# Appendix: The Lifshitz condition and the special points of the Brillouin zone

## 1. Premises and conventions

The disordered crystal has space group $G$ and point group $\mathcal P$. An element $g=(R|\mathbf t)$ acts on positions as $\mathbf x\to R\mathbf x+\mathbf t$. The orthogonal $3\times3$ matrices $R$ form the vector representation $V$, with character $\chi_V(g)=\operatorname{tr}R$.

Two wave vectors are equivalent, $\mathbf k\equiv\mathbf k'$, if they differ by a reciprocal lattice vector. The little point group $\mathcal P_{\mathbf k}$ consists of the $R$ with $R\mathbf k\equiv\mathbf k$. The inequivalent vectors among the $R\mathbf k$ are the arms of the star of $\mathbf k$, and their number is $s=|\mathcal P|/|\mathcal P_{\mathbf k}|$. Greek indices are Cartesian, and repeated tensor indices are summed.

The derivation rests on four premises.

1. **Order parameter.** The ordering is described by $d$ real amplitudes $\eta_i$. They transform by an orthogonal representation $D$ of $G$, with character $\chi$, which is irreducible over the real numbers and is not the identity representation. Slowly varying amplitudes transform as $\eta_i(\mathbf x)\to D_{ij}(g)\,\eta_j(g^{-1}\mathbf x)$.
2. **Commensurability.** The wave vectors of $D$ have rational coordinates in the reciprocal lattice. The translations that act trivially then form a subgroup $T_0$ of finite index, and $\langle\cdots\rangle_G$ denotes the average over the finite group $G/T_0$.
3. **Landau functional.** Equilibrium minimises a $G$-invariant free energy $\mathcal F=\int f\,d^3x$ with periodic boundary conditions. The density $f$ has a power series in the $\eta_i$ and their gradients, with coefficients that vary smoothly with temperature and with a second control variable, such as composition.
4. **No accidental zeros.** A coefficient that symmetry allows is taken to be nonzero. Isolated points of a transition line at which such a coefficient passes through zero are excluded.

## 2. Terms linear in the gradient

Since $D$ is irreducible and is not the identity representation, there is no invariant linear in $\eta_i$. Terms linear in a derivative of $\eta_i$ integrate to zero. A quadratic invariant without gradients is given by a real symmetric matrix that commutes with $D$. Each eigenspace of this matrix is invariant under $D$, so the matrix is a multiple of the identity. To second order in amplitudes and gradients, after integration by parts,

$$
f_2=\tfrac12A\,\eta_i\eta_i+\Lambda^\mu_{ij}\,\eta_i\partial_\mu\eta_j+\tfrac12K^{\mu\nu}_{ij}\,\partial_\mu\eta_i\,\partial_\nu\eta_j . \tag{1}
$$

The part of $\Lambda^\mu_{ij}$ symmetric in $i,j$ multiplies $\tfrac12\partial_\mu(\eta_i\eta_j)$, which integrates to zero. We therefore take $\Lambda^\mu_{ij}=-\Lambda^\mu_{ji}$, and the middle term becomes

$$
f_L=\tfrac12\Lambda^\mu_{ij}\left(\eta_i\partial_\mu\eta_j-\eta_j\partial_\mu\eta_i\right). \tag{2}
$$

A nonzero expression of this form that is invariant under $G$ is called a Lifshitz invariant.

To find its effect, insert $\eta_i(\mathbf x)=\sum_{\mathbf q}\eta_i(\mathbf q)e^{i\mathbf q\cdot\mathbf x}$, with $\eta_i(-\mathbf q)=\eta_i(\mathbf q)^*$. Here $\mathbf q$ is the departure from the commensurate wave vector. In a volume $\Omega$,

$$
\mathcal F_2=\frac\Omega2\sum_{\mathbf q}\eta_i(\mathbf q)^*M_{ij}(\mathbf q)\,\eta_j(\mathbf q),\qquad
M_{ij}=A\delta_{ij}+2i\,q_\mu\Lambda^\mu_{ij}+q_\mu q_\nu K^{\mu\nu}_{ij}. \tag{3}
$$

The disordered state is unstable if $M(\mathbf q)$ has a negative eigenvalue for some $\mathbf q$. A uniform equilibrium amplitude satisfies $A\eta_i+O(\eta^2)=0$, so it can grow continuously from zero only at $A=0$. A continuous transition directly from the disordered state into the commensurate state thus requires the disordered state to remain stable as $A$ decreases to zero.

Suppose that $\Lambda\neq0$, and choose a unit vector $\mathbf n$ for which $n_\mu\Lambda^\mu\ne0$. The matrix $i\,n_\mu\Lambda^\mu$ is Hermitian and purely imaginary. Complex conjugation of its eigenvalue equation shows that its nonzero eigenvalues come in pairs of opposite sign. Let $-\ell<0$ be one of them. The expectation value of $M$ in the corresponding normalised eigenvector bounds the lowest eigenvalue of $M$ from above:

$$
m_{\min}(q\mathbf n)\le A-2\ell q+O(q^2). \tag{4}
$$

For small enough $q>0$ the right side is smaller than $A$ by a finite amount. The disordered state therefore becomes unstable against a modulated wave while $A$ is still positive, and the direct continuous transition into the commensurate state is pre-empted.

For two components that vary along $z$, with $\Lambda^z_{12}=\lambda$ and stiffness $\kappa>0$, Eq. (1) reads

$$
f_2=\tfrac12A(\eta_1^2+\eta_2^2)+\lambda(\eta_1\partial_z\eta_2-\eta_2\partial_z\eta_1)+\tfrac12\kappa\left[(\partial_z\eta_1)^2+(\partial_z\eta_2)^2\right]. \tag{5}
$$

The wave $(\eta_1,\eta_2)=\rho(\cos qz,\sin qz)$ gives

$$
f_2=\tfrac12\rho^2\left(A+2\lambda q+\kappa q^2\right). \tag{6}
$$

This is smallest at $q_0=-\lambda/\kappa$ and changes sign there at $A=\lambda^2/\kappa>0$. The shift $q_0$ is a ratio of smooth coefficients and is not fixed by symmetry.

A continuous transition directly from the disordered state into a commensurate state therefore needs $\Lambda=0$. By premise 4, this zero has to be enforced by symmetry.

## 3. Counting the Lifshitz invariants

Under $g$ the amplitudes are multiplied by $D(g)$ and the gradient by $R$, while the change of argument drops out of the volume integral. Hence (2) is invariant if and only if

$$
\Lambda^\mu_{ij}=R_{\mu\nu}\,D_{il}(g)\,D_{jm}(g)\,\Lambda^\nu_{lm}\quad\text{for all }g. \tag{7}
$$

In other words, $\Lambda$ is an invariant vector of the representation $V\otimes\{D^2\}$, where $\{D^2\}$ is the antisymmetric square of $D$.

The character of $\{D^2\}$ follows by diagonalising $D(g)$ over the complex numbers. If its eigenvectors $\mathbf e_i$ have eigenvalues $z_i$, the antisymmetric products $\mathbf e_i\otimes\mathbf e_j-\mathbf e_j\otimes\mathbf e_i$ with $i<j$ have eigenvalues $z_iz_j$. Since $D(g^2)$ has eigenvalues $z_i^2$,

$$
\chi_{\{D^2\}}(g)=\sum_{i<j}z_iz_j=\tfrac12\Big[\Big(\sum_iz_i\Big)^2-\sum_iz_i^2\Big]=\tfrac12\left[\chi(g)^2-\chi(g^2)\right]. \tag{8}
$$

The group average of the matrices of a representation is the projector onto its invariant vectors, and the trace of that projector is the dimension of the space they span. The number of independent Lifshitz invariants is therefore

$$
n_L=\Big\langle \operatorname{tr}R\;\tfrac12\left[\chi(g)^2-\chi(g^2)\right]\Big\rangle_G . \tag{9}
$$

Let the complex irreducible representation labelled $r$ occur $m_r$ times in $\{D^2\}$ and $m'_r$ times in $V$. Because $\chi_V$ is real, the orthogonality of characters turns (9) into $n_L=\sum_r m_rm'_r$, a sum of non-negative terms. This gives the **Lifshitz condition**: under premises 1–4, a continuous transition directly from the disordered state into a commensurate state requires $n_L=0$, which means that $\{D^2\}$ and $V$ share no irreducible representation.

## 4. Consequences for the wave vector

### An invariant vector produces a Lifshitz invariant

From here on we add the premise that $\mathcal P$ contains the inversion, so that $-\mathbf k$ belongs to the star of $\mathbf k$. Choose complex orthonormal combinations $\psi_{\mathbf kb}$ of the amplitudes that diagonalise the translations. The index $b$ labels the components that belong to one arm. Reality of the order parameter allows the choice $\psi_{-\mathbf k,b}=\psi_{\mathbf kb}^*$. For each arm define

$$
\mathbf J_{\mathbf k}=2\,\operatorname{Im}\sum_b\psi_{\mathbf kb}^*\nabla\psi_{\mathbf kb}. \tag{10}
$$

For one component $\psi=(\eta_1+i\eta_2)/\sqrt2$ this equals $\eta_1\nabla\eta_2-\eta_2\nabla\eta_1$, so it has the form (2).

An element $g$ maps the components of arm $\mathbf k$ unitarily onto those of arm $R\mathbf k$. The sum over $b$ is unchanged by a constant unitary matrix, and the gradient rotates with $R$. The transformed field therefore has $\mathbf J'_{R\mathbf k}=R\,\mathbf J_{\mathbf k}$.

Now suppose that $\mathcal P_{\mathbf k}$ leaves a vector $\mathbf u\neq0$ invariant. Attach to the arm $R\mathbf k$ the vector $\mathbf u_{R\mathbf k}=R\mathbf u$. This is unambiguous, because two rotations that lead to the same arm differ by an element of $\mathcal P_{\mathbf k}$. The sum over the star,

$$
f_L\propto\sum_{\mathbf k'}\mathbf u_{\mathbf k'}\cdot\mathbf J_{\mathbf k'}, \tag{11}
$$

is then invariant, since $g$ permutes its terms.

It remains to show that (11) does not vanish. The inversion reverses $\mathbf u$, so it is not in $\mathcal P_{\mathbf k}$, and $\mathbf k$ and $-\mathbf k$ are distinct arms. Both $\mathbf u_{\mathbf k}$ and $\mathbf J_{\mathbf k}$ change sign between these arms, so their contributions add. Different pairs of arms involve independent amplitudes and cannot cancel. Thus $n_L\ge1$.

**In a centrosymmetric crystal the Lifshitz condition confines $\mathbf k$ to points whose little point group leaves no nonzero vector invariant.** We call these the special points.

The inversion premise cannot simply be dropped. If $G$ consists of translations alone and $2\mathbf k\equiv0$, then $d=1$ and (8) vanishes, although the trivial little point group leaves every vector invariant.

### The converse for concentration waves

Let the order parameter be a scalar on the sites of a Bravais lattice, $\delta c(\mathbf x)=\sum_{\mathbf k}\psi_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}$, with one amplitude for each arm. With the origin on a site, $G$ consists of all $(R|\mathbf t)$ with $R$ in $\mathcal P$ and $\mathbf t$ a lattice vector.

Define $\Delta(\mathbf Q)=1$ if $\mathbf Q$ is a reciprocal lattice vector and $\Delta(\mathbf Q)=0$ otherwise. The average of $e^{-i\mathbf Q\cdot\mathbf t}$ over lattice translations is $\Delta(\mathbf Q)$. The element $g$ turns $e^{i\mathbf k\cdot\mathbf x}$ into $e^{iR\mathbf k\cdot(\mathbf x-\mathbf t)}$, and $g^2=(R^2|\mathbf t+R\mathbf t)$. With sums running over the star,

$$
\chi(g)=\sum_{\mathbf k}\Delta(R\mathbf k-\mathbf k)\,e^{-i\mathbf k\cdot\mathbf t},\qquad
\chi(g^2)=\sum_{\mathbf k}\Delta(R^2\mathbf k-\mathbf k)\,e^{-i(\mathbf k+R^{-1}\mathbf k)\cdot\mathbf t}. \tag{12}
$$

In $\chi(g)^2$ the translation average selects pairs of opposite arms, and $R$ fixes $-\mathbf k$ whenever it fixes $\mathbf k$. In $\chi(g^2)$ it selects arms with $R\mathbf k\equiv-\mathbf k$, for which $R^2\mathbf k\equiv\mathbf k$ follows. Hence

$$
\langle\chi(g)^2\rangle_{\mathbf t}=\sum_{\mathbf k}\Delta(R\mathbf k-\mathbf k),\qquad
\langle\chi(g^2)\rangle_{\mathbf t}=\sum_{\mathbf k}\Delta(R\mathbf k+\mathbf k), \tag{13}
$$

and (9) becomes

$$
n_L=\frac1{2|\mathcal P|}\sum_{\mathbf k}\sum_{R\in\mathcal P}\operatorname{tr}R\,\left[\Delta(R\mathbf k-\mathbf k)-\Delta(R\mathbf k+\mathbf k)\right]. \tag{14}
$$

In the second term replace $R$ by $-R$, which also runs over $\mathcal P$. The trace changes sign, so the two terms contribute equally. The $s$ arms have conjugate little point groups and give equal sums. With $s=|\mathcal P|/|\mathcal P_{\mathbf k}|$ we obtain

$$
n_L=\frac1{|\mathcal P_{\mathbf k}|}\sum_{R\in\mathcal P_{\mathbf k}}\operatorname{tr}R . \tag{15}
$$

The right side is the trace of the projector onto the vectors invariant under $\mathcal P_{\mathbf k}$. For a concentration wave on a Bravais lattice, the number of Lifshitz invariants therefore equals the number of independent invariant vectors, and every special point satisfies the Lifshitz condition.

## 5. The special points of the bcc lattice

Let $a$ be the cubic lattice constant and write $\mathbf k=(2\pi/a)\,\mathbf h$, with $\mathbf h=(h_1,h_2,h_3)$. The lattice is generated by the cube edges and by $(a/2)(1,1,1)$, so the reciprocal lattice consists of the integer triples with even sum. The point group $O_h$ consists of all permutations and sign changes of the three coordinates.

Consider the group $\mathcal G^*$ of maps $\mathbf h\to R\mathbf h+\mathbf Q$, with $\mathbf Q$ in the reciprocal lattice. The rotational parts of the maps that fix $\mathbf h$ make up $\mathcal P_{\mathbf k}$.

The group $\mathcal G^*$ is generated by reflections in the four planes

$$
h_1=h_2,\qquad h_2=h_3,\qquad h_3=0,\qquad h_1+h_2=1. \tag{16}
$$

The first three generate $O_h$. The fourth is $\mathbf h\to(1-h_2,1-h_1,h_3)$, which is a mirror of $O_h$ followed by the translation $(1,1,0)$. The images of this translation under $O_h$ generate the reciprocal lattice.

The mirror planes of $\mathcal G^*$ are those on which $h_\mu$ or $h_\mu\pm h_\nu$, with $\mu\neq\nu$, is an integer. None of them cuts the interior of the tetrahedron

$$
0\le h_3\le h_2\le h_1,\qquad h_1+h_2\le1, \tag{17}
$$

which is therefore a chamber of the group. We use the chamber theorem for discrete groups generated by Euclidean reflections: every orbit meets the closed chamber once, and the stabiliser of a point of the chamber is generated by the reflections in the walls through that point.

A vector is invariant under these reflections when it is parallel to all those walls. The space of invariant vectors thus has dimension 3 in the interior, 2 on a face, 1 on an edge and 0 at a vertex. Up to equivalence and rotation, the special points are the four vertices

$$
\Gamma=(0,0,0),\quad H=(1,0,0),\quad P=(\tfrac12,\tfrac12,\tfrac12),\quad N=(\tfrac12,\tfrac12,0). \tag{18}
$$

Carrying out the sum (15) at the vertices and at three other points gives the following counts.

| Position | $\mathbf h$ | Order of $\mathcal P_{\mathbf k}$ | Arms $s$ | $n_L$ |
|---|---|---|---|---|
| $\Gamma$ | $(0,0,0)$ | 48 | 1 | 0 |
| $H$ | $(1,0,0)$ | 48 | 1 | 0 |
| $P$ | $(\frac12,\frac12,\frac12)$ | 24 | 2 | 0 |
| $N$ | $(\frac12,\frac12,0)$ | 8 | 6 | 0 |
| edge $PH$ | $(\frac23,\frac13,\frac13)$ | 6 | 8 | 1 |
| face | $(\frac12,\frac13,0)$ | 2 | 24 | 2 |
| interior | $(\frac12,\frac13,\frac16)$ | 1 | 48 | 3 |

At $\Gamma$, $H$ and $N$ we have $2\mathbf k\equiv0$, so the little point group contains the inversion and the traces cancel in pairs. At $P$ it is $T_d$, the permutations combined with an even number of sign changes. This group contains the twofold rotations about all three cube axes, which leave no common vector invariant. A concentration wave at $\Gamma$ is a uniform change of composition and breaks no symmetry, so the admissible ordering waves are those at $H$, $P$ and $N$.

The converse proved in Section 4 for concentration waves does not extend to every order parameter. Take a displacement wave at $P$, with vector amplitude $\psi_\mu$, and form

$$
\operatorname{Im}\left(|\epsilon_{\mu\nu\sigma}|\,\psi_\mu^*\,\partial_\nu\psi_\sigma\right), \tag{19}
$$

where $\epsilon_{\mu\nu\sigma}$ is the Levi-Civita symbol. Translations multiply all $\psi_\mu$ by one phase, which cancels. The group $T_d$ preserves the product $x_1x_2x_3$ and hence the tensor $|\epsilon_{\mu\nu\sigma}|$. The inversion sends $\psi_\mu(\mathbf x)$ to $-\psi_\mu^*(-\mathbf x)$, and the sign changes from the gradient and from conjugation cancel. Thus (19) is a Lifshitz invariant at a special point. With several components per arm, the full criterion (9) has to be applied.

## 6. Numerical illustration: a model of Fe–Al

Consider a rigid bcc lattice whose site $\mathbf x$ holds Al with probability $c(\mathbf x)$ and Fe otherwise, at fixed mean Al fraction $\bar c$. The model has effective pair energies $W_1>0$ between nearest neighbours and $W_2>0$ between second neighbours, and no magnetic or elastic variables. Its free energy is taken in the Bragg–Williams form

$$
\mathcal F=\tfrac12\sum_{\mathbf x\ne\mathbf x'}W_{\mathbf x-\mathbf x'}\,c(\mathbf x)c(\mathbf x')+k_BT\sum_{\mathbf x}\phi\big(c(\mathbf x)\big),\qquad
\phi(c)=c\ln c+(1-c)\ln(1-c). \tag{20}
$$

Put $c(\mathbf x)=\bar c+\sum_{\mathbf k}\psi_{\mathbf k}e^{i\mathbf k\cdot\mathbf x}$, with $\mathbf k\neq0$ running over the Brillouin zone. Since $\phi''=1/[c(1-c)]$, the second-order free energy per site is

$$
f_2=\tfrac12\sum_{\mathbf k}A(\mathbf k)|\psi_{\mathbf k}|^2,\qquad A(\mathbf k)=W(\mathbf k)+\frac{k_BT}{\bar c(1-\bar c)}. \tag{21}
$$

Summing over the eight neighbours $(a/2)(\pm1,\pm1,\pm1)$ and the six second neighbours along the cube axes gives

$$
W(\mathbf k)=8W_1\cos\pi h_1\cos\pi h_2\cos\pi h_3+2W_2\sum_\mu\cos2\pi h_\mu . \tag{22}
$$

For a wave with $W(\mathbf k)<0$, the coefficient $A(\mathbf k)$ vanishes at

$$
T_0(\mathbf k)=-\bar c(1-\bar c)\,W(\mathbf k)/k_B. \tag{23}
$$

**Special points.** Let $\boldsymbol\delta$ be the departure of $\mathbf h$ from the point in question. To second order in $\boldsymbol\delta$,

$$
\begin{aligned}
H:\quad W&=-8W_1+6W_2+4\pi^2(W_1-W_2)\,|\boldsymbol\delta|^2,\\
P:\quad W&=-6W_2+4\pi^2W_2\,|\boldsymbol\delta|^2,\\
N:\quad W&=-2W_2+4\pi^2\left[2W_1\delta_1\delta_2+W_2(\delta_1^2+\delta_2^2-\delta_3^2)\right].
\end{aligned} \tag{24}
$$

No linear term appears for any $W_1$ and $W_2$, in agreement with $n_L=0$. The point $N$ is a saddle of $W$, so satisfying the Lifshitz condition does not ensure that a wave is the first to become unstable.

**A point on an edge.** The point $(\frac23,\frac23,\frac23)$ belongs to the star of $(\frac23,\frac13,\frac13)$, as subtraction of $(0,1,1)$ and two sign changes show, and so has $n_L=1$. On the line $\mathbf h=(\xi,\xi,\xi)$,

$$
W=8W_1\cos^3\pi\xi+6W_2\cos2\pi\xi,\qquad
\left.\frac{dW}{d\xi}\right|_{\xi=2/3}=3\sqrt3\,\pi\,(2W_2-W_1). \tag{25}
$$

A pair of waves at $\pm(\mathbf k+\mathbf q)$ with $|\psi|^2=\rho^2/2$ contributes $\frac12\rho^2A(\mathbf k+\mathbf q)$ to (21). Comparison with (6), for $z$ along $[111]$ and $q=2\pi\sqrt3\,(\xi-\frac23)/a$, identifies the Lifshitz coefficient per site:

$$
\lambda=\frac12\frac{dW}{dq}=\frac{3a}{4}(2W_2-W_1). \tag{26}
$$

It vanishes at $W_2=W_1/2$, an accidental zero of the kind that premise 4 excludes.

**The first instability.** Put $y_\mu=\cos\pi h_\mu$ and $p=|y_1y_2y_3|^{1/3}$, so that $0\le p\le1$. The inequality of arithmetic and geometric means gives

$$
W=8W_1y_1y_2y_3+4W_2\sum_\mu y_\mu^2-6W_2\;\ge\;-8W_1p^3+12W_2p^2-6W_2. \tag{27}
$$

The derivative of the bound is $24p(W_2-W_1p)$, so the bound has no minimum inside the interval. Its end values are attained by $W$ at $P$ ($p=0$) and at $H$ ($p=1$). The global minimum of $W$ therefore lies at $H$ for $W_2<\frac23W_1$ and at $P$ for $W_2>\frac23W_1$.

**Numbers.** Take $\bar c$ = 0.25 and the assumed model parameters $W_1$ = 80 meV and $W_2$ = 30 meV. The results are those of the model and are not measured properties of Fe–Al.

| Point | $W$ (meV) | $T_0$ (K) | Behaviour of $W$ |
|---|---|---|---|
| $H$ | -460 | 1001 | global minimum |
| $P$ | -180 | 392 | local minimum |
| $N$ | -60 | 131 | saddle |
| $(\frac23,\frac23,\frac23)$ | -170 | 370 | nonzero slope |

At the edge point, $\lambda/a$ = −15 meV. Moving from $\xi=\frac23$ to $\xi$ = 0.7 raises $T_0$ from 370 K to 404 K. This commensurate wave is thus pre-empted by its neighbours, as (4) requires.

The coordinate $\xi$ runs in the figure through $P$, the edge point and $(1,1,1)\equiv H$, and $T_0$ follows from (23) and (25) with $\bar c$ = 0.25 and $W_1$ = 80 meV, for $W_2$ = 30 meV and for $W_2=W_1/2$. Both curves have their maxima at the special points $P$ and $H$, where symmetry forces the slope to vanish, and the higher maximum is at $H$. At the edge point $\xi=\frac23$ the slope is positive for the first curve and vanishes for the second, which is the accidental zero of (26).

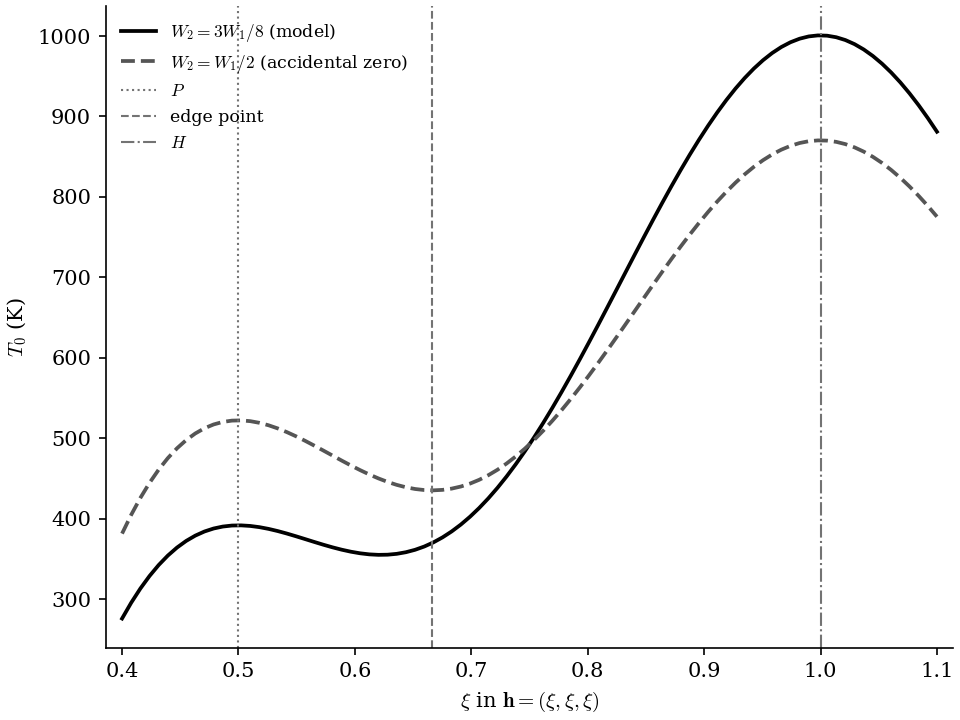

The first wave to become unstable on cooling is the one at $H$. It puts the concentrations $\bar c\pm\eta$ on the cube corners and the body centres, which is the B2 pattern. For these states (20) gives the free energy per site, relative to the disordered state,

$$
f=\tfrac12A(\mathbf k_H)\,\eta^2+B\eta^4+\dots,\qquad B=\frac{k_BT}{12}\left[\frac1{\bar c^{\,3}}+\frac1{(1-\bar c)^3}\right]. \tag{28}
$$

Odd powers cancel between the two sublattices. All higher coefficients are positive, because $\phi^{(2m)}=(2m-2)!\,[c^{1-2m}+(1-c)^{1-2m}]$ for $m\ge1$. At $T_0(\mathbf k_H)$ the quartic coefficient is $B$ = 477 meV. Among these two-sublattice states the model therefore orders continuously at 1001 K, with its wave vector fixed by symmetry at $(2\pi/a)(1,0,0)$.